# Closed potential profile of the undoped symmetric double gate

The potential across an undoped double-gate body that contains electrons obeys a nonlinear differential equation with an elementary solution. This text derives the solution, finds the range of centre densities it permits, links it to the electron sheet density, and evaluates it for a germanium body.

## Premises and conventions

The body fills $-t/2\le x\le t/2$, with $x$ measured from its centre and normal to the gates. The elementary charge is $q>0$, and $\psi$ is the electrostatic potential, so an electron has potential energy $-q\psi$. The premises are:

1. **Long channel.** The potential varies along $x$ alone, so Poisson's equation is one-dimensional.
2. **Undoped body, electrons only.** The charge density is $-qn(x)$. Ionised dopants, holes and trapped charge are left out.
3. **Boltzmann statistics.** The electron quasi-Fermi level is constant across the body, and the density follows the local potential without quantum confinement:
$$n(x)=n_r\,e^{q\psi(x)/k_BT},$$
where the constant $n_r>0$ is the density at $\psi=0$.
4. **Uniform permittivity** $\varepsilon$ in the body.
5. **Symmetric gates.** Both surfaces have the same potential, $\psi(\pm t/2)=\psi_s$.

Poisson's equation then reads
$$\frac{d^2\psi}{dx^2}=\frac{q\,n_r}{\varepsilon}\,e^{q\psi/k_BT}. \tag{1}$$

## Step 1: the profile is even

Suppose $\psi_1$ and $\psi_2$ both solve (1) with the same surface potentials, and let $w=\psi_1-\psi_2$. Since $w$ vanishes at both surfaces, integration by parts gives
$$\int_{-t/2}^{t/2} w\,w''\,dx=-\int_{-t/2}^{t/2}(w')^2dx\le 0.$$
From (1),
$$w\,w''=\frac{qn_r}{\varepsilon}(\psi_1-\psi_2)\left(e^{q\psi_1/k_BT}-e^{q\psi_2/k_BT}\right)\ge 0,$$
because the exponential is increasing. Both integrals must therefore be zero. Hence $w'=0$, and with $w=0$ at the surfaces, $\psi_1=\psi_2$.

The mirrored function $\psi(-x)$ satisfies the same equation and the same surface conditions as $\psi(x)$. By uniqueness the two are equal, so $\psi$ is even and $\psi'(0)=0$.

## Step 2: scaling to the centre

Let $\psi_0=\psi(0)$ and $n_0=n(0)=n_r e^{q\psi_0/k_BT}$. Define
$$u(x)=\frac{q[\psi(x)-\psi_0]}{k_BT},\qquad \kappa=\sqrt{\frac{q^2n_0}{2\varepsilon k_BT}}.$$
The density becomes $n=n_0e^u$. Multiplying (1) by $q/k_BT$ gives
$$u''=\frac{q^2n_0}{\varepsilon k_BT}e^u=2\kappa^2e^u,\qquad u(0)=0,\quad u'(0)=0. \tag{2}$$

## Step 3: first integration

Multiply (2) by $u'$. The left side is the derivative of $(u')^2/2$, and the right side is the derivative of $2\kappa^2e^u$. Integration from the centre, with both centre conditions, gives
$$(u')^2=4\kappa^2(e^u-1). \tag{3}$$
Equation (2) makes $u''$ positive. Since $u'(0)=0$, it follows that $u'>0$ for $x>0$, which selects the positive root:
$$u'=2\kappa\sqrt{e^u-1}\qquad (x>0).$$

## Step 4: second integration

Set $s=e^{-u/2}$. Then $s(0)=1$ and $0<s<1$ for $x>0$. Differentiation gives
$$\frac{ds}{dx}=-\frac{s}{2}u'=-\kappa s\sqrt{\frac{1}{s^2}-1}=-\kappa\sqrt{1-s^2}.$$
Separating the variables and integrating from the centre to $x$,
$$\int_s^1\frac{d\sigma}{\sqrt{1-\sigma^2}}=\arccos s=\kappa x.$$
The integral converges at its upper limit, so starting at $s=1$ is permitted. Thus $s=\cos\kappa x$ and $u=-2\ln s$. Evenness extends the result to $x<0$:

$$\boxed{\psi(x)=\psi_0-\frac{2k_BT}{q}\ln\cos\left(x\sqrt{\frac{q^2n_0}{2\varepsilon k_BT}}\right)}\tag{4}$$

Direct substitution confirms it: $u'=2\kappa\tan\kappa x$ and $u''=2\kappa^2/\cos^2\kappa x=2\kappa^2e^u$. The density is
$$n(x)=\frac{n_0}{\cos^2\kappa x}. \tag{5}$$

## Step 5: permitted centre densities

Define the dimensionless half-width $\beta=\kappa t/2$. A finite potential throughout the body requires the cosine to stay positive between the centre and the surfaces, so
$$0<\beta<\frac{\pi}{2}.$$
Using the definition of $\kappa$, this becomes
$$n_0<n_c,\qquad n_c=\frac{2\pi^2\varepsilon k_BT}{q^2t^2},\qquad \frac{n_0}{n_c}=\left(\frac{2\beta}{\pi}\right)^2. \tag{6}$$
The centre density has an upper bound set by body thickness, permittivity and temperature.

## Step 6: from sheet density to profile

Let $N$ be the number of electrons per unit gate area in the whole body, counting both halves. Integrating Poisson's equation across the body and using the odd symmetry of $\psi'$ gives
$$\frac{qN}{\varepsilon}=\psi'(t/2)-\psi'(-t/2)=2\psi'(t/2).$$
Equation (4) gives $\psi'(t/2)=(2k_BT/q)\,\kappa\tan\beta$. With $\kappa=2\beta/t$,
$$\beta\tan\beta=\frac{q^2Nt}{8\varepsilon k_BT}. \tag{7}$$
On $0<\beta<\pi/2$ the left side has the positive derivative $\tan\beta+\beta/\cos^2\beta$, and it rises from zero without bound. Each positive $N$ therefore determines one $\beta$.

The definition of $\kappa$ then supplies the centre density:
$$n_0=\frac{8\varepsilon k_BT\beta^2}{q^2t^2}=\frac{N}{t}\,\frac{\beta}{\tan\beta}. \tag{8}$$
As $N\to0$, $\beta\to0$ and the ratio $n_0t/N$ tends to 1: the electrons fill the body uniformly. As $N\to\infty$, $\beta\to\pi/2$ and $n_0\to n_c$: the centre density saturates while the surface density grows without bound.

The potential difference between surface and centre is
$$\psi_s-\psi_0=-\frac{2k_BT}{q}\ln\cos\beta. \tag{9}$$

The fraction of electrons in the two outer quarters, $t/4<|x|<t/2$, also follows. Integrating (5) from the centre gives a number proportional to $\tan\kappa x$, so
$$f_{\rm out}=1-\frac{\tan(\beta/2)}{\tan\beta}=\frac{1}{1+\cos\beta}. \tag{10}$$
The second form uses $\tan(\beta/2)=(1-\cos\beta)/\sin\beta$. This fraction rises from one half at vanishing charge towards 1 as $\beta\to\pi/2$.

## Numerical illustration: a germanium body

Take a germanium body with $t=$ 15 nm at $T=$ 300 K, biased so that $N=$ 10¹² cm$^{-2}$. The body is assigned the bulk static relative permittivity 16.2 (compiled value, Ioffe Institute, 300 K). The premises above define the model.

**Solve for the half-width.** The thermal voltage is $k_BT/q=$ 25.9 mV. The right side of (7) is 0.810, and its root is $\beta=$ 0.7949. Hence $\kappa=2\beta/t=$ 0.106 nm$^{-1}$.

**Find the centre density.** Equation (8) gives $n_0=$ 5.20 × 10¹⁷ cm$^{-3}$. The upper bound from (6) is $n_c=$ 2.03 × 10¹⁸ cm$^{-3}$, so the centre has reached a fraction 0.256 of its limiting density.

**Evaluate the profile.** Equations (4) and (5) give:

| Position | $\lvert x\rvert$ (nm) | $\psi-\psi_0$ (mV) | $n$ (cm$^{-3}$) |
|---|---:|---:|---:|
| Centre | 0 | 0 | 5.20 × 10¹⁷ |
| Halfway to a surface | 3.75 | 4.20 | 6.12 × 10¹⁷ |
| Surface | 7.50 | 18.4 | 1.06 × 10¹⁸ |

The surface-to-centre potential difference is smaller than the thermal voltage, yet the surface density is 2.04 times the centre density. The outer quarters together hold 58.8 percent of the electrons.

$N$ is varied in the plot, which shows the surface, mean and centre densities for the same body, with $t=$ 15 nm, $T=$ 300 K and relative permittivity 16.2 held fixed. At small $N$ the three densities nearly coincide, as for a uniformly filled body. At large $N$ the centre density levels off below $n_c$, while the surface density keeps rising.

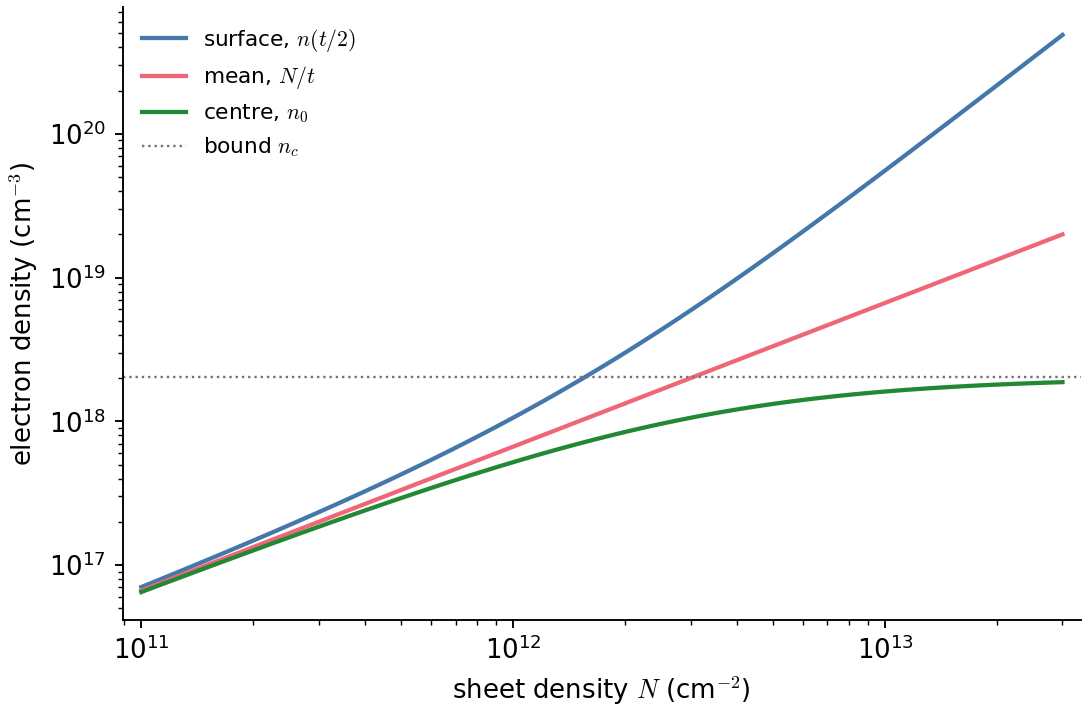

**Check the charge.** The slope of (4) at $x=t/2$ is 5.58 × 10⁴ V/cm. Multiplying it by $2\varepsilon/q$ returns $N=$ 1.00 × 10¹² cm$^{-2}$, the sheet density from which the calculation started.